Flash heating of a thin insulating film on a conducting wafer

A contact of radius a delivers frictional heat to a wafer that carries a poorly conducting film. The mean temperature rise of the contact follows from an exact solution of the layered conduction problem, taken to the limit of a thin film of low conductivity.

Premises and conventions

1. The film fills 0 < z < t and the wafer fills z > t, with z measured into the solid. Both extend without limit sideways, and the wafer also in depth.
2. The conductivities k_f (film) and k_s (wafer) are constant and isotropic, with κ = k_f/k_s < 1.
3. The state is steady. The temperature rise θ(r, z) above the distant wafer obeys Laplace's equation in each layer and vanishes at infinity.
4. At z = t the temperature and the normal heat flux are continuous.
5. The heat source is a disc fixed on the wafer. The flux entering the surface is q for r < a and zero for r > a. Here q counts the heat that enters the wafer.

The quantity sought is Θ, the average of θ(r, 0) over the disc.

Step 1: response to one radial mode

Let the surface flux be J₀(λr) times a unit flux amplitude, with λ > 0. Solutions of Laplace's equation that share this radial form and decay in the wafer are

film: θ = [C cosh λ(t − z) + D sinh λ(t − z)] J₀(λr)
wafer: θ = C exp[−λ(z − t)] J₀(λr).

They agree at z = t. Continuity of the flux −k ∂θ/∂z there requires k_f λD = k_s λC, so D = C/κ. The surface flux condition is

k_f λ (C sinh λt + D cosh λt) = 1,

and the surface temperature amplitude is C cosh λt + D sinh λt. Eliminating C and D gives the temperature amplitude per unit flux amplitude,

Z(λ) = (1/(k_f λ)) (κ + tanh λt)/(1 + κ tanh λt).   (1)

Step 2: the uniform disc

The Hankel transform of the imposed flux is

q ∫₀^a r J₀(λr) dr = q a J₁(λa)/λ.

By Hankel inversion the flux is the superposition q a ∫₀^∞ J₁(λa) J₀(λr) dλ for r ≠ a. Each mode is multiplied by Z, so

θ(r, 0) = q a ∫₀^∞ J₁(λa) Z(λ) J₀(λr) dλ.

The same radial integral gives the disc average of J₀(λr) as 2J₁(λa)/(λa). The integrand is absolutely integrable over λ and the disc together, so averaging may be done first:

Θ = 2q ∫₀^∞ [J₁²(λa)/λ] Z(λ) dλ.

With x = λa, τ = t/a and T = tanh(τx), equation (1) turns this into

Θ = (2qa/k_f) ∫₀^∞ [J₁²(x)/x²] (κ + T)/(1 + κT) dx.   (2)

Step 3: separating wafer and film

The identity

(κ + T)/(1 + κT) = κ + (1 − κ²) T/(1 + κT)

splits (2) into a part independent of t and a part that vanishes with t. Two integrals are needed.

First integral. Neumann's product formula reads

J₁²(x) = (2/π) ∫₀^(π/2) J₂(2x cos φ) dφ.

Substituting y = 2x cos φ gives

∫₀^∞ J₁²(x)/x² dx = (2/π) ∫₀^(π/2) 2 cos φ dφ · ∫₀^∞ J₂(y)/y² dy.

The standard integral

∫₀^∞ J_ν(y) y^(−s) dy = 2^(−s) Γ((1 + ν − s)/2)/Γ((1 + ν + s)/2), for −1/2 < s < ν + 1,

equals 1/3 at ν = s = 2. Hence

∫₀^∞ J₁²(x)/x² dx = 4/(3π).   (3)

Second integral. From J₀′ = −J₁ and J₁′ = J₀ − J₁/x,

d(J₀² + J₁²)/dx = −2J₁²/x.

The bracket on the left is 1 at x = 0 and tends to 0 at infinity, so

∫₀^∞ J₁²(x)/x dx = 1/2.   (4)

By (3), the part independent of t is (2qa/k_f) κ · 4/(3π) = 8qa/(3πk_s). This is the mean rise of the bare wafer. Writing the remainder as F times qt/k_f gives

Θ = q [8a/(3πk_s) + F t/k_f],   (5)

F = (1 − κ²)(2/τ) ∫₀^∞ [J₁²(x)/x²] T/(1 + κT) dx.

No approximation has been made so far.

Step 4: the thin-film limit

Define

S(τ) = 2 ∫₀^∞ [J₁²(x)/x] [tanh(τx)/(τx)] dx.

Since 0 < T < 1 for x > 0, the factor 1 + κT lies between 1 and 1 + κ. Therefore

(1 − κ) S(τ) < F < (1 − κ²) S(τ).   (6)

Because tanh u < u for u > 0, equation (4) gives S < 1. To find how S approaches 1, put g(u) = 1 − (tanh u)/u and u = τx:

1 − S = 2τ ∫₀^∞ M(u/τ) [g(u)/u²] du, with M(x) = x J₁²(x).

M is bounded, and for large x it approaches (1 − sin 2x)/π. The function g(u)/u² is integrable: it tends to 1/3 at u = 0 and falls as 1/u² at infinity. As τ → 0, dominated convergence replaces M by its large-argument form, and the Riemann–Lebesgue lemma removes the sine. Thus

(1 − S)/τ → (2/π) ∫₀^∞ g(u)/u² du.

For the last integral use

tanh u = Σ 2u/(u² + b_n²), b_n = (n − 1/2)π, n = 1, 2, …

Since Σ 2/b_n² = 1, it follows that g(u)/u² = Σ 2/[b_n²(u² + b_n²)]. Term-by-term integration gives Σ π/b_n³ = 7ζ(3)/π². Hence

S(τ) = 1 − cτ + o(τ), c = 14ζ(3)/π³ = 0.543.   (7)

Equations (6) and (7) show that F → 1 when t/a → 0 and k_f/k_s → 0. In this limit

Θ ≈ q [8a/(3πk_s) + t/k_f].   (8)

For κ < 1 the right side of (8) is an upper bound on Θ, because F < 1. Its relative excess over Θ is at most 1/F − 1.

Step 5: when the film dominates

The film contribution exceeds the bare-wafer contribution when F t/k_f > 8a/(3πk_s). At fixed a the left side increases with t, because T/(1 + κT) increases with T. It starts from zero at t = 0 and, by (3) with T → 1, tends to 8a(1 − κ)/(3πk_f) as t → ∞. This limit exceeds 8a/(3πk_s) if and only if κ < 1/2. For κ < 1/2 there is thus a single crossover, and in the limit F → 1 it lies at

t/a = 8k_f/(3πk_s).   (9)

Above this ratio the film dominates. The crossover ratio tends to zero with κ, so it falls within the thin-film limit used to obtain it.

The two terms of (8) scale differently. At fixed q the wafer term grows in proportion to a, while the film term does not depend on a. Reducing the contact radius therefore lowers the mean rise towards qt/k_f as long as t/a stays small.

Numerical illustration: silicon dioxide on a silicon carbide wafer

Take a model stack of this kind with assumed conductivities k_f = 1.4 W/(m K) for the oxide and k_s = 400 W/(m K) for the carbide. The film thickness is t = 100 nm and the contact radius is a = 5000 nm. The pad slides past the fixed contact at 1 m/s under a local pressure of 10 MPa, with an assumed friction coefficient of 0.3. All the frictional heat is assumed to enter the wafer, so q is the product of friction coefficient, pressure and speed:

q = 3.00 × 10⁶ W/m².

The small parameters are κ = 0.00350 and t/a = 0.0200. The terms of (8) are

wafer: 8qa/(3πk_s) = 0.0318 K
film: qt/k_f = 0.214 K
sum: Θ ≈ 0.246 K.

The film supplies 87.1 % of the sum. By (9) the crossover ratio is t/a = 0.00297, which for this contact means a thickness of 14.9 nm. The chosen film is thicker than that and dominates the rise.

Numerical integration of (2) for the same stack gives Θ = 0.244 K. The limiting formula (8) exceeds this value by 0.97 %. These temperatures belong to the model with its assumed conductivities, friction coefficient and heat share.

Film thickness t is varied in the plot of the mean rise Θ, with a = 5000 nm, q = 3.00 × 10⁶ W/m², k_f = 1.4 W/(m K) and k_s = 400 W/(m K) held fixed. For thin films the exact result (2) and the limit (8) run together, from the level of the wafer term towards the rising film term, and these two terms cross at the thickness given by (9). As t becomes comparable with a, the exact curve bends away below the limiting formula, which remains an upper bound.

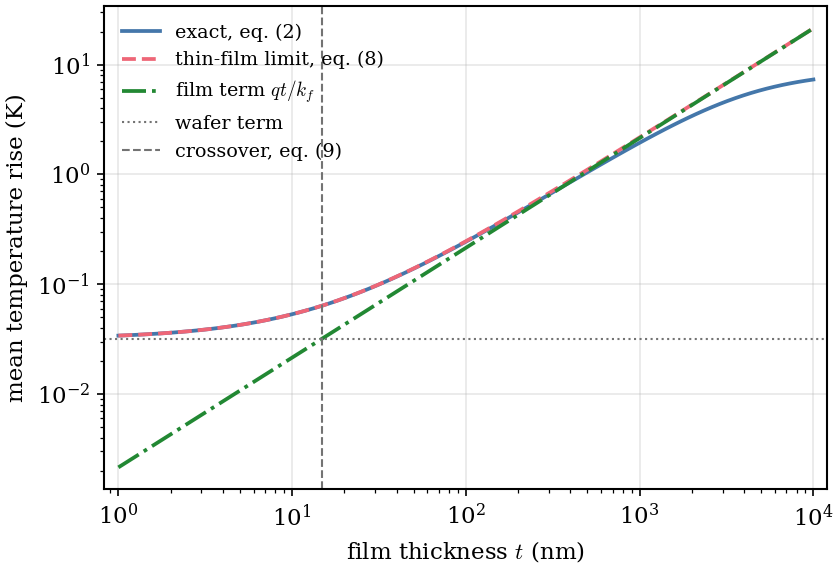

